Dear colleague,

Pressures and energies from two runs on a model of molten KCl let you infer its ionic charge and the steepness of its repulsion. The link is the Irving–Kirkwood pressure tensor.

**Model.** Take $N$ classical ions of masses $m_i$, half K⁺ and half Cl⁻, in a periodic cell of volume $V$, in canonical equilibrium at temperature $T$. There is no mean flow, so the velocities $\mathbf u_i$ are peculiar velocities. I assume point charges $q_i=\pm ze$ in vacuum, with $z>0$, and a pair repulsion $A_{ij}r^{-n}$ with a common exponent $n>3$. The unknowns are $z$ and $n$.

**Local tensor.** Let $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$, and let $\mathbf F_{ij}=-\mathbf F_{ji}$ be the force on $i$ from $j$. The index $i$ runs over the cell and $j$ over the other ions and all images; $\delta$ is periodic, and repeated Cartesian indices $a,b$ are summed. First take forces whose virial sums converge absolutely. By Newton's laws the momentum density $\mathbf g=\sum_i m_i\mathbf u_i\delta(\mathbf r-\mathbf r_i)$ obeys

$$\partial_t g_b=-\partial_a\sum_i m_iu_{ia}u_{ib}\,\delta(\mathbf r-\mathbf r_i)+\frac12\sum_{i\ne j}F_{ij,b}\,[\delta(\mathbf r-\mathbf r_i)-\delta(\mathbf r-\mathbf r_j)].$$

By the chain rule, the bracket equals $-r_{ij,a}\,\partial_a\int_0^1\delta(\mathbf r-\mathbf r_i+s\mathbf r_{ij})\,ds$. Hence $\partial_tg_b=-\partial_aP_{ab}$, with

$$P_{ab}(\mathbf r)=\sum_i m_iu_{ia}u_{ib}\,\delta(\mathbf r-\mathbf r_i)+\frac12\sum_{i\ne j}r_{ij,a}F_{ij,b}\int_0^1\delta(\mathbf r-\mathbf r_i+s\mathbf r_{ij})\,ds .$$

Momentum balance fixes this tensor up to a term $Q_{ab}$ with $\partial_aQ_{ab}=0$. Replacing the straight segment by another path between the same ends adds such a term, a flux around a closed loop. Along each path from $j$ to $i$ the line element integrates to $\mathbf r_{ij}$, so all these choices share one volume average, the virial form:

$$V\bar P_{ab}=\sum_i m_iu_{ia}u_{ib}+\frac12\sum_{i\ne j}r_{ij,a}F_{ij,b}.\tag{1}$$

For central forces with potential energy $U$, the last term is $-\partial U/\partial\gamma_{ab}$ at zero strain, where the strain sends $r_b\to r_b+\gamma_{ab}r_a$.

**Ewald sums.** The Coulomb sum converges conditionally. I define its energy with conducting surroundings, and its share of $V\bar P_{ab}$ by the same strain derivative. With splitting parameter $\kappa$ and reciprocal vectors $\mathbf k$ of the cell,

$$U_C=\frac12\sum_{i\ne j}\frac{q_iq_j\operatorname{erfc}(\kappa r_{ij})}{4\pi\varepsilon_0r_{ij}}+\sum_{\mathbf k\ne0}U_{\mathbf k}-\frac{\kappa\sum_iq_i^2}{4\pi^{3/2}\varepsilon_0},$$

$$U_{\mathbf k}=\frac{\exp(-k^2/4\kappa^2)}{2\varepsilon_0Vk^2}\,\Big|\sum_iq_i\exp(\mathrm i\mathbf k\cdot\mathbf r_i)\Big|^2 .$$

The first sum enters (1) as a pair force, and the self term is independent of strain. To first order, strain preserves $\mathbf k\cdot\mathbf r_i$, changes $V$ by $V\gamma_{aa}$ and changes $k^2$ by $-2\gamma_{ab}k_ak_b$. The reciprocal share is therefore

$$V\bar P^{\rm rec}_{ab}=\sum_{\mathbf k\ne0}U_{\mathbf k}\left[\delta_{ab}-2\left(\frac1{k^2}+\frac1{4\kappa^2}\right)k_ak_b\right].$$

Since $U_C$ is independent of $\kappa$, it scales as an inverse length under uniform dilation. It thus contributes $U_C$ to the trace of $V\bar P_{ab}$, while the repulsion contributes $n$ times its own energy.

Write $\rho=N/V$ and $p=\langle\bar P_{aa}\rangle/3$. Let $E$ be the mean potential energy per ion, and $C$ the mean Ewald energy per ion, re-evaluated on the same configurations with charges $\pm e$. The repulsive energy per ion is $R=E-z^2C$, and equipartition gives

$$W\equiv3\left(\frac p\rho-k_BT\right)=nR+z^2C=nE-\lambda C,\qquad\lambda=(n-1)z^2.\tag{2}$$

The amplitudes $A_{ij}$ have dropped out.

**Data.** These values are made for the exercise, so what follows from them describes the model.

| Run | $\rho$ (nm⁻³) | $T$ (K) | $p$ (GPa) | $E$ (eV) | $C$ (eV) |
|---|---|---|---|---|---|
| 1 | 24.0 | 1200 | 0.10 | $-2.654$ | $-3.650$ |
| 2 | 32.0 | 1800 | 3.20 | $-2.709$ | $-3.980$ |

Treat $\rho$ and $T$ as free of error. The six other entries have independent standard errors: $\sigma_p=0.02$ GPa, $\sigma_E=0.002$ eV and $\sigma_C=0.002$ eV.

**Inversion.** Equation (2) is linear in $n$ and $\lambda$. With $D=E_1C_2-E_2C_1\ne0$,

$$n=\frac{W_1C_2-W_2C_1}{D},\qquad\lambda=\frac{W_1E_2-W_2E_1}{D},\qquad z=\sqrt{\frac{\lambda}{n-1}}.$$

The table gives $W_1=-0.2322$ eV, $W_2=1.407$ eV and $D=0.675$ eV², hence $n=8.98$, $\lambda=6.46$ and $z=0.900$.

**Errors.** Varying (2) for run $\ell$, to first order, gives

$$E_\ell\,\delta n-C_\ell\,\delta\lambda=\eta_\ell,\qquad\eta_\ell=\frac{3\,\delta p_\ell}{\rho_\ell}-n\,\delta E_\ell+\lambda\,\delta C_\ell .$$

The two $\eta_\ell$ are independent, with variances $\sigma_\ell^2=(3\sigma_p/\rho_\ell)^2+n^2\sigma_E^2+\lambda^2\sigma_C^2$, so $\sigma_1=27$ meV and $\sigma_2=25$ meV. Solving, and using $\delta\lambda=z^2\delta n+2z(n-1)\delta z$, I find

$$\delta n=\frac{C_2\eta_1-C_1\eta_2}{D},\qquad\delta z=\frac{R_2\eta_1-R_1\eta_2}{2z(n-1)D}.$$

The standard errors are therefore

$$\sigma_n=\frac{\sqrt{C_2^2\sigma_1^2+C_1^2\sigma_2^2}}{|D|},\qquad\sigma_z=\frac{\sqrt{R_2^2\sigma_1^2+R_1^2\sigma_2^2}}{2z(n-1)|D|},$$

and the result is

$$n=8.98\pm0.21,\qquad z=0.9002\pm0.0016.$$

The correlation coefficient, $(C_2R_2\sigma_1^2+C_1R_1\sigma_2^2)/[2z(n-1)D^2\sigma_n\sigma_z]$, is $-0.98$. I made the entries $E$ from (2) with the assumed values $n=9$ and $z=0.9$ and then rounded them; both values are recovered within one standard error.

The relative error of $z$ is less than a tenth that of $n$, because its weights are the repulsive energies: $R/|C|$ is 0.083 in run 1 and 0.130 in run 2. Removing the pressure error altogether would still leave $\sigma_n=0.18$, set by the energies. Finally, $D=C_1C_2(R_1/C_1-R_2/C_2)$, so two runs with equal $R/C$ cannot separate $n$ from $z$. Choose your state points to differ in that ratio.

Equation (2) confines each run to a curve $z^2=(nE-W)/[(n-1)C]$, plotted here with the tabulated $E$ and $C$, both for $W_\ell$ and for $W_\ell\pm\sigma_\ell$. The two central curves cross at $n=8.98$ and $z=0.900$, close to the assumed values, with slopes in proportion to $R/|C|$. Both slopes are small and negative, so the error bands overlap in a long, thin region along which a larger $n$ goes with a slightly smaller $z$: this is the correlation of $-0.98$.

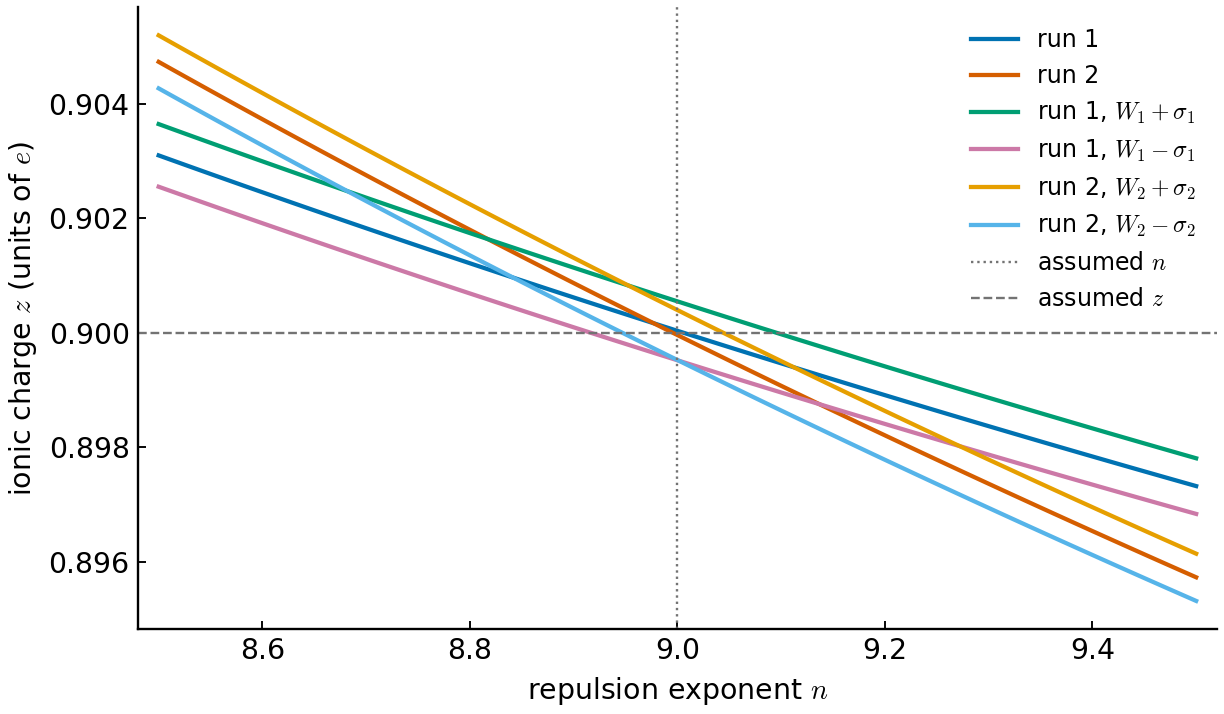

Yours, with best wishes